Maximum fin width for a normally-off n-GaN channel

Student: I have an n-doped GaN fin with a gate on each sidewall and 50 nm of SiO2 under each gate. I want it off at zero gate voltage. Why should the width decide that? The gates are the same whatever I put between them.

Lecturer: The width sets how much donor charge the gates must balance. Let the fin have width w, uniform donor density N_D and permittivity ε. Each oxide has capacitance C_ox per unit sidewall area. Source and drain are at zero voltage, and both gates are at V_G. The flat-band voltage V_FB is the gate voltage at which the fin is neutral and field-free. Write q for the positive elementary charge. The threshold voltage V_th is the gate voltage at which the last neutral layer, at the midplane, just vanishes. "Normally off" means V_th ≥ 0. The claim is that, for V_FB > 0, the largest width meeting this condition is

w_max = (4ε/(q N_D)) · [ √( (q N_D/(2C_ox))² + q N_D V_FB/(2ε) ) − q N_D/(2C_ox) ].     (1)

Student: I'd like to see it derived twice, by routes that don't lean on each other.

Lecturer: Then the first route solves Poisson's equation in a closed fin. The second starts from a neutral fin and minimises a free energy, without computing a potential profile.

FIRST ROUTE: POISSON'S EQUATION

Lecturer: Put x = 0 at the midplane, so the sidewalls are at x = ±w/2. Take the fin as fully depleted, with every donor ionised and no free carriers. The charge density is q N_D throughout. Measure the potential φ from its value in neutral fin material connected to the source. Then

d²φ/dx² = −q N_D/ε.

The two gates are alike, so φ is even in x and its slope vanishes at x = 0. Integrating twice gives

φ(x) = φ_c − q N_D x²/(2ε),

where φ_c is the potential at the midplane.

Student: You've fixed one constant by symmetry and left φ_c free. What fixes it?

Lecturer: The gate does. From the midplane to a sidewall the potential falls by

q N_D (w/2)²/(2ε) = q N_D w²/(8ε).

At the sidewall the field is −dφ/dx = q N_D w/(2ε), pointing outward, so the displacement is q N_D w/2. There is no charge at the interface or in the oxide, so the same displacement crosses the oxide. The oxide drop is the displacement divided by C_ox:

q N_D w/(2C_ox).

Student: There are two oxides. Shouldn't I count that drop twice?

Lecturer: No. A path from the midplane to either gate crosses half the fin and one oxide. The two paths are in parallel and end at the same voltage. Each gate balances the donors in its own half, which is why the charge per unit area is q N_D w/2 and not q N_D w.

Student: And the potential at the outer face of the oxide is V_G?

Lecturer: On our scale it is V_G − V_FB. At flat band there is no field anywhere, so the whole profile, including that face, sits at φ = 0 when V_G = V_FB. Changing V_G shifts the face by the same amount. Therefore

V_G − V_FB = φ_c − q N_D w²/(8ε) − q N_D w/(2C_ox).

Student: Where does the channel open?

Lecturer: The potential is highest at the midplane, so an electron's energy is lowest there. While φ_c < 0, an electron from the source faces a barrier of −qφ_c along the midplane. Threshold is reached when φ_c = 0, so

V_th = V_FB − q N_D w²/(8ε) − q N_D w/(2C_ox).     (2)

Student: Now set V_th = 0 and solve. But a quadratic has two roots. Why keep the one you like?

Lecturer: Write a = q N_D/(8ε) and b = q N_D/(2C_ox). The equation is

a w² + b w − V_FB = 0.

The product of its roots is −V_FB/a, which is negative for V_FB > 0. One root is therefore negative and cannot be a width. The positive one is

w_max = [ √(b² + 4aV_FB) − b ]/(2a).

Since 4aV_FB = q N_D V_FB/(2ε) and 1/(2a) = 4ε/(q N_D), this is equation (1).

Student: You've found where V_th is zero. You haven't shown that narrower fins are the off ones.

Lecturer: Both subtracted terms in equation (2) grow with w. So V_th falls steadily from V_FB as the fin widens and crosses zero once, at w_max. Narrower fins have V_th > 0 and wider ones have V_th < 0. If V_FB ≤ 0, equation (2) gives V_th < 0 for every positive width, and no normally-off fin exists under these premises.

SECOND ROUTE: MINIMUM OF THE FREE ENERGY

Student: In the first route you assumed the fin was already empty. Suppose I don't grant that. Why should the electrons leave?

Lecturer: Because leaving lowers the total free energy of the fin, the gates and the voltage source. Take half the fin and count everything per unit sidewall area. Let s be the depth from the oxide interface, from 0 to w/2. Electrons may move from the fin to the gate. They leave behind a net charge density ρ(s) with

0 ≤ ρ(s) ≤ q N_D.

The lower limit excludes electron accumulation, and the upper limit excludes holes. The total charge left behind is Q = ∫ρ ds over the half-fin.

Student: What does it cost to move one electron?

Lecturer: Separate the field energy from the rest. Let μ_f and μ_g be the free energies per electron in the fin and in the gate, without the electrostatic part. Take μ_f as independent of the local electron density. Moving one electron to the gate adds μ_g − μ_f and stores an energy qV_G in the voltage source. At V_G = V_FB the uncharged state is in balance, so μ_g − μ_f + qV_FB = 0. The cost apart from field energy is thus q(V_G − V_FB) per electron. For Q/q electrons it is −Q(V_FB − V_G).

Student: So below flat band the electrons gain by leaving, and the field energy resists?

Lecturer: Yes. By mirror symmetry the displacement is zero at the midplane. By Gauss's law, the displacement D(s) toward the gate equals the charge lying deeper than s. In the oxide it equals Q. The free energy is

G = Q²/(2C_ox) + ∫ D(s)²/(2ε) ds − Q(V_FB − V_G),

with the integral running from s = 0 to s = w/2.

Student: You'll now tell me that the electrons leave from the surface inward, with a sharp edge. That's an assumption too.

Lecturer: Here it follows. Hold Q fixed. The layer between the interface and depth s can contain at most q N_D s of the charge. Hence at least Q − q N_D s lies deeper, and

D(s) ≥ Q − q N_D s,   D(s) ≥ 0.

Both bounds are met as tightly as possible at every depth if the outer layer of thickness d = Q/(q N_D) is empty and the rest is neutral. That arrangement gives the smallest field energy for the given Q. In it, D(s) = q N_D (d − s) for s < d, and D(s) = 0 beyond.

Student: Then the integral is elementary.

Lecturer: It is

∫ from 0 to d of [q N_D (d − s)]²/(2ε) ds = q² N_D² d³/(6ε).

With Q = q N_D d, the free energy depends on one variable:

G(d) = q² N_D² d²/(2C_ox) + q² N_D² d³/(6ε) − q N_D d (V_FB − V_G).

Its slope is

dG/dd = q N_D · [ q N_D d/C_ox + q N_D d²/(2ε) − (V_FB − V_G) ].

Student: Set the slope to zero and you have the depth. But d can't exceed w/2. What if the zero lies outside the fin?

Lecturer: That is the case we want. The bracket increases with d. If it is still negative or just zero at d = w/2, then G falls all the way to d = w/2, and the minimum is the fully depleted fin. If the bracket is positive at d = w/2, the minimum lies at a smaller d and a neutral core remains. The fin is therefore fully depleted at V_G = 0 when

q N_D (w/2)/C_ox + q N_D (w/2)²/(2ε) ≤ V_FB.

Student: That is your old quadratic again.

Lecturer: It has been reached as a condition for a minimum, and we can solve it by completing the square. Define two lengths:

λ = ε/C_ox,   L = √(2εV_FB/(q N_D)).

Multiplying the condition by 2ε/(q N_D) and adding λ² to both sides turns it into

(w/2 + λ)² ≤ λ² + L².

Both sides are positive, so we may take the root:

w ≤ w_max = 2[ √(λ² + L²) − λ ].     (3)

Student: That doesn't look like equation (1).

Lecturer: Take the prefactor 4ε/(q N_D) inside the bracket of equation (1). The last term becomes

(4ε/(q N_D)) · q N_D/(2C_ox) = 2ε/C_ox = 2λ.

Under the root, the first term becomes 4λ². The second becomes

(16ε²/(q² N_D²)) · q N_D V_FB/(2ε) = 8εV_FB/(q N_D) = 4L².

So equation (1) reads √(4λ² + 4L²) − 2λ, which is equation (3).

THE FIN WITH 50 NM OF SIO2

Student: Give me a width for my oxide.

Lecturer: The oxide thickness is t_ox = 50 nm, and C_ox = ε_ox/t_ox for flat sidewalls. I assume relative permittivities of 9 for the fin and 4 for the oxide, and an assumed flat-band voltage of 1 V. The widths below belong to this model fin. For a doping of 10¹⁶ cm⁻³ the two lengths are λ = 112 nm and L = 315 nm. Equation (3) gives

w_max = 445 nm.

At that width the drop across half the fin is 0.497 V and the drop across one oxide is 0.503 V. Together they use up V_FB, as equation (2) requires.

Student: What would I gain from a much thinner oxide?

Lecturer: As C_ox grows without limit, λ goes to zero and w_max goes to 2L, which is 631 nm here. The oxide drop accounts for the difference between that width and the one you have.

Student: And if the doping comes out higher than planned?

Lecturer: At fixed width both drops in equation (2) are proportional to N_D. Raising N_D lowers V_th, so the width at which V_th vanishes shrinks. With the other inputs unchanged:

N_D = 10¹⁶ cm⁻³:   w_max = 445 nm
N_D = 3 × 10¹⁶ cm⁻³:   w_max = 203 nm
N_D = 10¹⁷ cm⁻³:   w_max = 75.7 nm

The maximum width w_max is plotted here against N_D, for the 50 nm oxide and for the thin-oxide limit 2L, with V_FB = 1 V and relative permittivities of 9 for the fin and 4 for the oxide. A fin is normally off if its width lies on or below the curve for its oxide. Both curves fall as the doping rises, and the one for the real oxide falls faster, so the oxide drop costs a growing fraction of the width 2L.

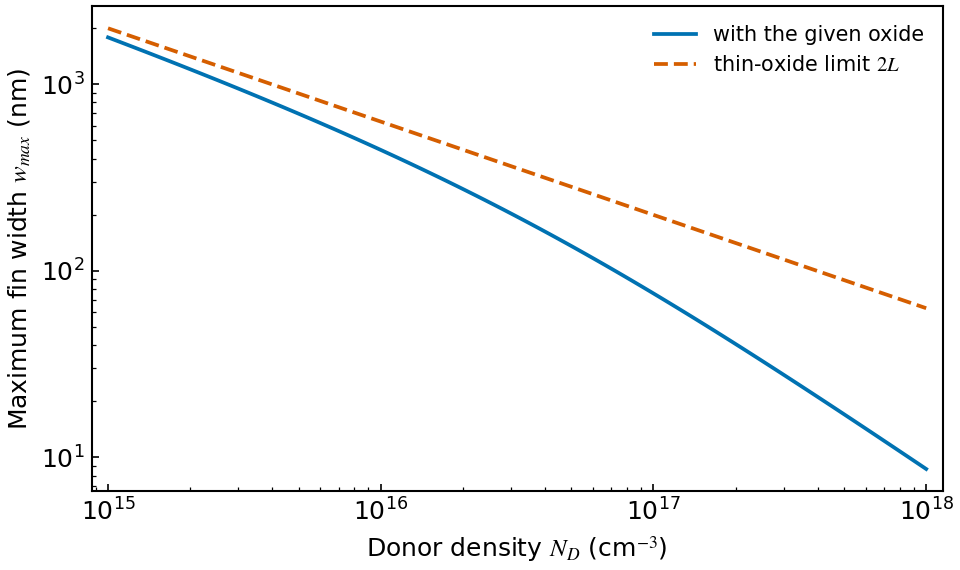

Student: I still object to calling the fin "off" at w_max. By your own first route, the barrier there is zero.

Lecturer: It is zero. For V_G ≤ V_th the first route gives φ_c = V_G − V_th, so the barrier at zero gate voltage is qV_th. The width w_max marks the edge of the condition V_th ≥ 0. If you require a barrier, choose a positive threshold V_req below V_FB and set V_th = V_req in equation (2). The quadratic keeps its form, with V_FB replaced by V_FB − V_req. For V_req = 0.5 V and the lowest doping in the list, the largest width is 275 nm.

WHAT EACH ROUTE ASSUMES

Student: Now separate the premises. Which ones do both routes need?

Lecturer: Both take flat, parallel sidewalls and a potential that varies across the width alone. Both take two identical gates at one voltage, with source and drain at zero. The donors are uniform and fully ionised, and the permittivities are constant. The oxides and their interfaces carry no charge. Both use Gauss's law, once as Poisson's equation and once inside the field energy. A positive w_max also needs V_FB > 0.

Student: And the first route by itself?

Lecturer: It assumes that at threshold the fin contains no free carriers right up to the midplane. It also takes φ_c = 0 as the criterion for threshold. It needs no statement about the free energy of the electrons, and it does not ask how the fin became empty.

Student: The second?

Lecturer: It assumes that the fin, the gates and the source of voltage reach the minimum of their total free energy, so electrons must be able to pass between fin and gate through the external circuit. It limits the net charge density to the range from 0 to q N_D, and it takes μ_f as independent of electron density. From these premises it derives the sharp depletion edge and the point at which the neutral core disappears.

Student: So the first route assumes the empty fin, and the second derives it at the price of a simpler electron gas.

Lecturer: Yes, and the two conditions coincide. Zero potential at the midplane of the depleted fin and zero slope of G at d = w/2 are the same equation for w, and its positive root at V_G = 0 is w_max.